# Büttiker's Larmor times, from a spin in a barrier to light in a garnet layer

## 1. Premises and conventions

I consider a particle of mass $m$ and spin 1/2 moving along $x$ in a stationary state. Its energy is $E=\hbar^2k^2/2m>0$ and its speed outside the barrier is $v=\hbar k/m$. I write $\tau$ for time and take the time factor as $e^{-iE\tau/\hbar}$. My premises are these.

1. The potential is real and piecewise continuous, and it vanishes outside $0<x<a$. I write it as $U(x)=U_0(x)+V\,\Theta(x)$, where $\Theta$ is 1 inside that interval and 0 outside. The parameter $V$ raises the whole barrier uniformly, and $\partial_V$ is taken at fixed $E$, $a$ and $U_0$.
2. A uniform magnetic field along $z$ fills the same interval and vanishes outside it. It couples to the spin, with Larmor frequency $\omega_L$, and not to the orbital motion.
3. The particle arrives from the left with its spin along $+x$.
4. The field is weak: I keep the leading order in $\omega_L$ at fixed barrier and energy.

With the Pauli matrices $\sigma_x,\sigma_y,\sigma_z$, the Hamiltonian is

$$H=-\frac{\hbar^2}{2m}\frac{d^2}{dx^2}+U(x)-\frac{\hbar\omega_L}{2}\,\sigma_z\,\Theta(x). \tag{1}$$

At zero field each spin component obeys

$$\psi''=\frac{2m}{\hbar^2}\,(U-E)\,\psi, \tag{2}$$

where a prime means $d/dx$. I need the two scattering solutions, incident from the left and from the right:

$$\psi_L=\begin{cases}e^{ikx}+r\,e^{-ikx}, & x\le 0,\\ t\,e^{ik(x-a)}, & x\ge a,\end{cases}\qquad \psi_R=\begin{cases}\tilde t\,e^{-ikx}, & x\le 0,\\ e^{-ik(x-a)}+\tilde r\,e^{ik(x-a)}, & x\ge a.\end{cases}$$

Moving the reference planes would multiply the amplitudes by phases independent of $V$, which drop out of every logarithmic derivative below.

The Wronskian $W[f,g]=fg'-f'g$ of two solutions of (2) is constant, because $W'=fg''-f''g=0$. Since $U$ is real, $\psi_L^*$ is a solution too. Equating the values on the two sides of the barrier for the pairs $(\psi_R,\psi_L)$, $(\psi_L^*,\psi_L)$ and $(\psi_L^*,\psi_R)$ gives, in that order,

$$\tilde t=t,\qquad T+R=1,\qquad r^*t+t^*\tilde r=0, \tag{3}$$

with $T=|t|^2$ and $R=|r|^2$.

The amplitude $t$ cannot vanish. If it did, $\psi_L$ and $\psi_L'$ would both be zero at $x=a$, so $\psi_L$ would be zero everywhere, contrary to its incident wave. Solutions of (2) with fixed data at $x=a$ depend analytically on $V$, and therefore $\ln t$ is a smooth function of $V$. The last relation in (3) also gives $|\tilde r|=|r|$.

## 2. What the transmitted spin records

To calibrate the clock I first let a spin sit in the field for a time $\tau$. By (1) its up and down components acquire the phases $e^{\pm i\omega_L\tau/2}$. A spin that starts along $+x$ then has $\langle\sigma_y\rangle=-\sin\omega_L\tau$ and $\langle\sigma_z\rangle=0$. This fixes the sign in my definition of the precession time $\tau_y$. I define the alignment time $\tau_z$ in the same way from the component along the field:

$$\tau_y=-\lim_{\omega_L\to0}\frac{\langle\sigma_y\rangle}{\omega_L},\qquad \tau_z=\lim_{\omega_L\to0}\frac{\langle\sigma_z\rangle}{\omega_L}. \tag{4}$$

The averages in (4) are taken in the transmitted wave, normalised to unity.

The Hamiltonian commutes with $\sigma_z$, so the two spin components scatter independently. Spin up sees the barrier lowered by $\hbar\omega_L/2$, and spin down sees it raised by the same amount. Their transmission amplitudes are

$$t_\pm=t\!\left(V\mp\tfrac12\hbar\omega_L\right).$$

The incident spinor $(1,1)/\sqrt2$ thus becomes $(t_+,t_-)/\sqrt2$. I put $\ln(t_+/t_-)=\zeta+i\phi$ with real $\zeta$ and $\phi$, both zero at zero field. The spin averages are then

$$\langle\sigma_z\rangle=\frac{|t_+|^2-|t_-|^2}{|t_+|^2+|t_-|^2}=\tanh\zeta,$$

$$\langle\sigma_x\rangle+i\langle\sigma_y\rangle=\frac{2t_+^*t_-}{|t_+|^2+|t_-|^2}=\frac{e^{-i\phi}}{\cosh\zeta}.$$

Reversing the field exchanges $t_+$ and $t_-$, so $\zeta+i\phi$ is odd in $\omega_L$. Its Taylor expansion is

$$\zeta+i\phi=-\hbar\omega_L\,\partial_V\ln t+O(\omega_L^3).$$

To first order $\langle\sigma_z\rangle=\zeta$ and $\langle\sigma_y\rangle=-\phi$. Inserting these in (4) and using $\ln t=\ln|t|+i\arg t$, I obtain the two Larmor times:

$$\boxed{\;\tau_y=-\hbar\,\frac{\partial\arg t}{\partial V},\qquad \tau_z=-\hbar\,\frac{\partial\ln|t|}{\partial V}\;} \tag{5}$$

They combine into one complex quantity,

$$\tau_y-i\tau_z=i\hbar\,\partial_V\ln t. \tag{6}$$

The precession comes from the phase difference between the two components. The alignment comes from their unequal transmission probabilities, since (5) can be written $\tau_z=-(\hbar/2)\,\partial_V\ln T$.

Wherever $r\ne0$, the same argument applies to the reflected spin. It defines times $\tau_y^{r}$ and $\tau_z^{r}$ by (5) with $r$ in place of $t$, and likewise $\tau_y^{\tilde r}$ for incidence from the right.

## 3. The times as an integral over the barrier

I next express the derivative in (6) through the zero-field wave functions. Let $\chi=\partial_V\psi_L$. Differentiating (2) with respect to $V$ gives

$$\chi''=\frac{2m}{\hbar^2}\left[(U-E)\,\chi+\Theta\,\psi_L\right].$$

The incident wave does not depend on $V$, so $\chi$ is outgoing on both sides. It equals $(\partial_Vr)\,e^{-ikx}$ on the left and $(\partial_Vt)\,e^{ik(x-a)}$ on the right.

For any solution $f$ of (2), the terms in $U-E$ cancel in $f\chi''-f''\chi$. Integrating what remains across the barrier yields

$$W[f,\chi]_{x=a}-W[f,\chi]_{x=0}=\frac{2m}{\hbar^2}\int_0^a f\,\psi_L\,dx. \tag{7}$$

My first choice is $f=\psi_R$. On the left both $f$ and $\chi$ are proportional to $e^{-ikx}$, so their Wronskian vanishes. On the right the outgoing part of $\psi_R$ drops out for the same reason, and its incoming part gives $2ik\,\partial_Vt$. With $v=\hbar k/m$, equation (7) becomes

$$i\hbar\,\partial_Vt=\frac1v\int_0^a\psi_R\,\psi_L\,dx.$$

Dividing by $t$ and using (6), I find

$$\tau_y-i\tau_z=\frac{1}{v\,t}\int_0^a\psi_R\,\psi_L\,dx. \tag{8}$$

For $U=0$ the product $\psi_R\psi_L$ is the constant $e^{ika}=t$. Equation (8) then gives $\tau_y=a/v$ and $\tau_z=0$, so the clock reads the time of flight of a free particle. The integral is symmetric in its two factors, so both times are the same for either direction of incidence, whatever the shape of the barrier.

## 4. Relation to the dwell time

I define the dwell time as the probability stored in the barrier divided by the incident flux. For the two directions of incidence,

$$\tau_d^{L}=\frac1v\int_0^a|\psi_L|^2dx,\qquad \tau_d^{R}=\frac1v\int_0^a|\psi_R|^2dx. \tag{9}$$

The first of these integrals appears in (7) when I choose $f=\psi_L^*$. The Wronskian is now $2ik\,t^*\partial_Vt$ at $x=a$ and $-2ik\,r^*\partial_Vr$ at $x=0$. Hence

$$\tau_d^{L}=i\hbar\left(t^*\partial_Vt+r^*\partial_Vr\right). \tag{10}$$

By (6), $i\hbar\,t^*\partial_Vt=T(\tau_y-i\tau_z)$, and the reflected term has the same form. The left side of (10) is real, so its real and imaginary parts give two sum rules:

$$\tau_d^{L}=T\,\tau_y+R\,\tau_y^{r},\qquad T\,\tau_z+R\,\tau_z^{r}=0. \tag{11}$$

The first says that the dwell time is the average of the precession times over the two outcomes. The second expresses the conservation of $\sigma_z$: the alignment gained by the transmitted wave is balanced by the opposite alignment of the reflected wave.

Interchanging left and right in the derivation gives

$$\tau_d^{R}=T\,\tau_y+R\,\tau_y^{\tilde r}.$$

To eliminate the reflection times I use the last relation in (3). For $r\neq0$ it states that

$$\arg r+\arg\tilde r=2\arg t+\pi\pmod{2\pi}.$$

This holds throughout a neighbourhood of the given $V$, so I may differentiate it, which gives $\tau_y^{r}+\tau_y^{\tilde r}=2\tau_y$. Adding the two dwell times and using $T+R=1$, I get

$$\tau_y=\tfrac12\left(\tau_d^{L}+\tau_d^{R}\right). \tag{12}$$

If $r=0$, then $\tilde r=0$ and $T=1$. In that case (10) and its mirror image make each dwell time equal to $\tau_y$, so (12) still holds.

Now I add the premise that the barrier is symmetric, $U(x)=U(a-x)$. Then $\psi_L(a-x)$ solves (2) with the boundary behaviour of $\psi_R$, and so it equals $\psi_R(x)$. The two integrals in (9) coincide. Calling their common value $\tau_d$, I have

$$\boxed{\;\tau_y=\tau_d\quad\text{for a symmetric barrier.}\;} \tag{13}$$

## 5. The rectangular barrier

I take $U_0=0$ and $V>E$, and I define

$$\kappa=\frac{\sqrt{2m(V-E)}}{\hbar},\qquad K^2=k^2+\kappa^2=\frac{2mV}{\hbar^2}.$$

The solution inside that joins smoothly to the transmitted wave at $x=a$ is

$$\psi_L=t\left[\cosh\kappa(a-x)-\frac{ik}{\kappa}\sinh\kappa(a-x)\right]. \tag{14}$$

At $x=0$ the outside form requires $ik\psi_L+\psi_L'=2ik$, a combination from which $r$ drops out. Inserting (14), and abbreviating $C=\cosh\kappa a$ and $S=\sinh\kappa a$, I find

$$\frac1t=C+i\delta S,\qquad \delta=\frac{\kappa^2-k^2}{2k\kappa}.$$

Since $C^2=1+S^2$ and $1+\delta^2=K^4/4k^2\kappa^2$, the modulus and phase follow as

$$T=\frac{4k^2\kappa^2}{N},\qquad N=4k^2\kappa^2+K^4S^2,\qquad \arg t=-\arctan(\delta\tanh\kappa a). \tag{15}$$

At fixed $E$ the wave number $k$ is fixed, and $\hbar\,\partial_V=(m/\hbar\kappa)\,\partial_\kappa$. For the phase I need $\partial_\kappa\delta=K^2/2k\kappa^2$, which leads to

$$-\partial_\kappa\arg t=\frac{SC\,\partial_\kappa\delta+a\delta}{C^2+\delta^2S^2}=\frac{k\left[K^2\sinh2\kappa a+2\kappa a(\kappa^2-k^2)\right]}{N}.$$

For the modulus I differentiate $1/T=1+K^4S^2/4k^2\kappa^2$, with $\partial_\kappa K^2=2\kappa$:

$$-\partial_\kappa\ln|t|=\frac T2\,\partial_\kappa\frac1T=\frac{K^2\left[(\kappa^2-k^2)S^2+\kappa aK^2SC\right]}{\kappa N}.$$

Multiplying each by $m/\hbar\kappa$ gives the two times:

$$\tau_y=\frac{mk}{\hbar\kappa}\,\frac{K^2\sinh2\kappa a+2\kappa a\,(\kappa^2-k^2)}{N}, \tag{16}$$

$$\tau_z=\frac{mK^2}{\hbar\kappa^2}\,\frac{(\kappa^2-k^2)\sinh^2\kappa a+\tfrac12\kappa aK^2\sinh2\kappa a}{N}. \tag{17}$$

I can check (13) without differentiating anything. The integral of the squared modulus of (14) is

$$\int_0^a|\psi_L|^2dx=T\left[\frac{K^2\sinh2\kappa a}{4\kappa^3}+\frac{a(\kappa^2-k^2)}{2\kappa^2}\right].$$

Dividing by $v$ and inserting $T$ from (15) reproduces (16).

### The opaque limit

I now let $\kappa a\to\infty$ at fixed $k$ and $\kappa$, after the weak-field limit has been taken. Then $N\simeq K^4S^2$ and $\sinh2\kappa a\simeq2S^2$. Dropping terms that carry a factor $e^{-2\kappa a}$, I am left with

$$\tau_y\simeq\frac{2mk}{\hbar\kappa K^2},\qquad \tau_z\simeq\frac{ma}{\hbar\kappa}+\frac{m}{\hbar\kappa^2}\,\frac{\kappa^2-k^2}{K^2}. \tag{18}$$

The precession time becomes independent of the width. Equation (13) explains this: in the same limit (14) gives $|\psi_L|^2\to(4k^2/K^2)\,e^{-2\kappa x}$, so the stored probability lies within a few decay lengths of the entrance face.

The alignment time keeps growing with the width. The second term in its expression does not depend on $a$, so the ratio of $\tau_z$ to the first term tends to 1:

$$\boxed{\;\tau_z\sim\frac{ma}{\hbar\kappa}\qquad(\kappa a\to\infty).\;} \tag{19}$$

This is the width divided by the speed $\hbar\kappa/m$. It comes from differentiating the exponent of $|t|\simeq(4k\kappa/K^2)\,e^{-\kappa a}$.

## 6. The same clock for light

I take a garnet layer in $0<x<a$ between two semi-infinite claddings of permittivity $\varepsilon_a=n_a^2$. All media are lossless and nondispersive, with relative permeability 1. Light of frequency $\omega=ck_0$ arrives in the $xz$ plane at an angle $\theta$ to the normal $x$. All fields then vary as $e^{i\beta z-i\omega\tau}$, with $\beta=k_0n_a\sin\theta$.

The garnet is magnetised along $z$, the direction in which the light runs along the layer. I describe it by the relative permittivity

$$\hat\varepsilon=\begin{pmatrix}\varepsilon_b&-ig&0\\ ig&\varepsilon_b&0\\0&0&\varepsilon_b\end{pmatrix},\qquad \varepsilon_b=n_b^2<\varepsilon_a,$$

with a real gyration $g$. The angle exceeds the critical angle $\arcsin(n_b/n_a)$, so that

$$k=k_0n_a\cos\theta,\qquad \kappa=\sqrt{\beta^2-k_0^2\varepsilon_b}$$

are both real. The wave in the layer is evanescent, and the total reflection is frustrated by the second cladding.

### Field equations

Let $\mathcal E$ be the electric field and $\mathcal H$ the magnetic field multiplied by the vacuum impedance. Maxwell's equations read $\nabla\times\mathcal E=ik_0\mathcal H$ and $\nabla\times\mathcal H=-ik_0\hat\varepsilon\mathcal E$. In the layer their $x$ and $z$ components give

$$\mathcal H_x=-\frac{\beta\mathcal E_y}{k_0},\quad \mathcal H_z=\frac{\mathcal E_y'}{ik_0},\quad \mathcal E_x=\frac{\beta\mathcal H_y/k_0+ig\,\mathcal E_y}{\varepsilon_b},\quad \mathcal E_z=\frac{i\mathcal H_y'}{k_0\varepsilon_b}.$$

The two $y$ components are

$$i\beta\mathcal H_x-\mathcal H_z'=-ik_0(ig\,\mathcal E_x+\varepsilon_b\mathcal E_y),\qquad i\beta\mathcal E_x-\mathcal E_z'=ik_0\mathcal H_y.$$

I define $u=\mathcal E_y$ for the s polarisation and $w=i\mathcal H_y/n_b$ for the p polarisation, in all three regions. Substituting the four relations into the $y$ components gives

$$u''=\left(\kappa^2+\frac{k_0^2g^2}{\varepsilon_b}\right)u-\gamma w,\qquad w''=\kappa^2w-\gamma u,\qquad \gamma=\frac{gk_0\beta}{n_b}. \tag{20}$$

In the claddings $u''=-k^2u$ and $w''=-k^2w$. Continuity of the tangential fields makes $u$, $u'$ and $w$ continuous at each face. Continuity of $\mathcal E_z$ requires

$$w'_{\rm layer}=\eta\,w'_{\rm cladding},\qquad \eta=\varepsilon_b/\varepsilon_a. \tag{21}$$

### Reduction to the spin problem

Two further premises reduce this system to (1). I work to first order in $g$, which removes the $g^2$ term in (20). I also set $\eta=1$, which is the limit of weak index contrast and grazing incidence taken at fixed $ka$ and $\kappa a$.

The combinations $\psi_\pm=(u\pm w)/\sqrt2$ are then the two circular polarisations. They are continuous together with their derivatives, and in the layer they obey

$$\psi_\pm''=(\kappa^2\mp\gamma)\,\psi_\pm.$$

For the rectangle, (1) gives the same equation with $\gamma=m\omega_L/\hbar$. Incident s light has $w=0$, so it corresponds to the spinor $(1,1)/\sqrt2$ of premise 3.

I still need to fix $m$ and $\omega_L$ separately. A propagating wave in the garnet with normal wave number $q$ satisfies $\varepsilon_b\omega^2/c^2=\beta^2+q^2\mp\gamma$. At $g=0$ its normal group velocity is $c^2q/\varepsilon_b\omega$, and I equate this to $\hbar q/m$. The result is

$$\frac m\hbar=\frac{\varepsilon_b\,\omega}{c^2},\qquad \omega_L=\frac{\hbar\gamma}{m}=\frac{g\,c\,\beta}{n_b^3}. \tag{22}$$

At fixed wave vector the same dispersion relation shifts the two circular modes by $\mp\omega_L/2$ to first order in $g$. So $\omega_L$ is their frequency splitting, as it is for the spin.

The dwell time also has an optical meaning. An s wave of incident amplitude $\mathcal E_0$ carries the normal energy flux $J=\varepsilon_0c^2k|\mathcal E_0|^2/2\omega$. It stores the mean electric energy $w_e=(\varepsilon_0\varepsilon_b/4)\int_0^a|\mathcal E_y|^2dx$ per unit area of the layer. With (22), definition (9) becomes $\tau_d=2w_e/J$.

### Reading the clock

In the exit cladding the electric amplitudes of the two polarisations are $A_s=u$ and $A_p=\mathcal H_y/n_a=-i\sqrt\eta\,w$. Under the two premises just made,

$$\frac wu=\frac{t_+-t_-}{t_++t_-}=\tanh\frac{\zeta+i\phi}{2}.$$

To first order in $\omega_L$ the ratio of the amplitudes is therefore

$$\rho=\frac{A_p}{A_s}=\frac{\omega_L}{2}\,(\tau_y-i\tau_z). \tag{23}$$

The real field has an s component proportional to $\cos\omega\tau$ and a p component proportional to $\operatorname{Re}\rho\,\cos\omega\tau+\operatorname{Im}\rho\,\sin\omega\tau$. To first order in $\rho$ it traces an ellipse whose major axis is turned from s towards p by $\omega_L\tau_y/2$. The ratio of its minor to its major axis is $|\omega_L\tau_z|/2$. The Faraday rotation thus reads the dwell time, and the ellipticity reads the alignment time.

### Solution without the two optical premises

For comparison I also solve (20) and (21) as they stand. Inside the layer the vector $Y=(u,w,u',w')^{\mathsf T}$ obeys $Y'=MY$, so $Y(0)=e^{-Ma}Y(a)$. A matrix $B_{\rm out}$ builds $Y(a)$ from the transmitted values of $(u,w)$, and a matrix $B_{\rm in}$ extracts the incident values from $Y(0)$:

$$M=\begin{pmatrix}0&0&1&0\\0&0&0&1\\ \kappa^2+k_0^2g^2/\varepsilon_b&-\gamma&0&0\\-\gamma&\kappa^2&0&0\end{pmatrix},\qquad B_{\rm out}=\begin{pmatrix}1&0\\0&1\\ik&0\\0&i\eta k\end{pmatrix},$$

$$B_{\rm in}=\frac12\begin{pmatrix}1&0&1/(ik)&0\\0&1&0&1/(i\eta k)\end{pmatrix}.$$

The product $G=B_{\rm in}e^{-Ma}B_{\rm out}$ maps transmitted to incident amplitudes. For s incidence the incident $w$ vanishes, so the transmitted values satisfy $G_{21}u+G_{22}w=0$. Hence

$$\rho=i\sqrt\eta\;\frac{G_{21}}{G_{22}}. \tag{24}$$

## 7. Numerical illustration

I take a model stack of a garnet layer between two semiconductor claddings. Its assumed parameters are $n_a$ = 2.21, $n_b$ = 2.2 and $g$ = 0.0001, and the results below belong to this model. The layer is 5000 nm thick. Light of vacuum wavelength 1550 nm arrives s-polarised at $\theta$ = 86°, beyond the critical angle of 84.5°.

These inputs give $ka$ = 3.12, $\kappa a$ = 2.89 and $\eta$ = 0.9910. By (15) the layer transmits a fraction $T$ = 0.0122 of the incident power. By (22) the Larmor frequency is 2.52 × 10¹⁰ rad/s. The weak-field parameters are $\gamma/\kappa^2$ = 0.0049 and $\omega_L\tau_z$ = 0.014.

In the last row of the table I convert the ratio (24) to times by $\tau_y=2\operatorname{Re}\rho/\omega_L$ and $\tau_z=-2\operatorname{Im}\rho/\omega_L$.

| Method | $\tau_y$ (fs) | $\tau_z$ (fs) |
|---|---|---|
| Larmor times, (16) and (17) | 193.5 | 547.6 |
| Dwell integral, (9) | 193.5 | – |
| Opaque forms, (18) | 195.3 | 550.8 |
| Leading opaque term, (19) | – | 566.1 |
| Maxwell solution, (24) | 191.2 | 549.5 |

The dwell integral agrees with the precession time, as (13) requires for this symmetric layer. The leading term $ma/\hbar\kappa$ exceeds the alignment time by 3.4 %. Most of that excess is removed by the constant term in (18), which is negative here because $\kappa<k$.

The thickness $a$ is varied in the figure, which compares the Larmor times (16) and (17) with their opaque forms for the same materials, at a wavelength of 1550 nm and $\theta$ = 86°. Once the layer is a few decay lengths $1/\kappa$ = 1730 nm thick, the precession time levels off at 195 fs. The alignment time is the smaller of the two in a thin layer, but it keeps growing and ends up parallel to the line $ma/\hbar\kappa$, 15 fs below it.

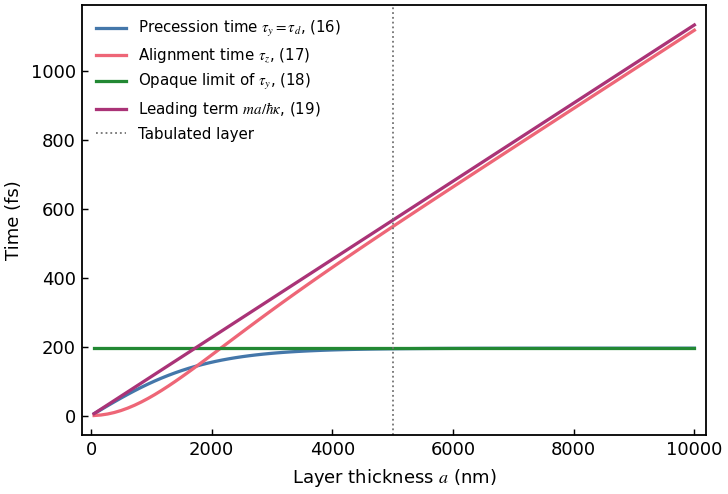

The Maxwell solution differs from the Larmor times by 1.2 % in $\tau_y$ and by 0.35 % in $\tau_z$. These differences fall to 0.0040 % and 9.2 × 10⁻⁴ % when I put $\eta=1$ in (24). The departure therefore comes mainly from the matching condition (21).

By (23), the transmitted light has its polarisation turned by 2.43 mrad and has an axis ratio of 0.00689. The rotation records a dwell time of 194 fs, and the ellipticity records an alignment time of 548 fs.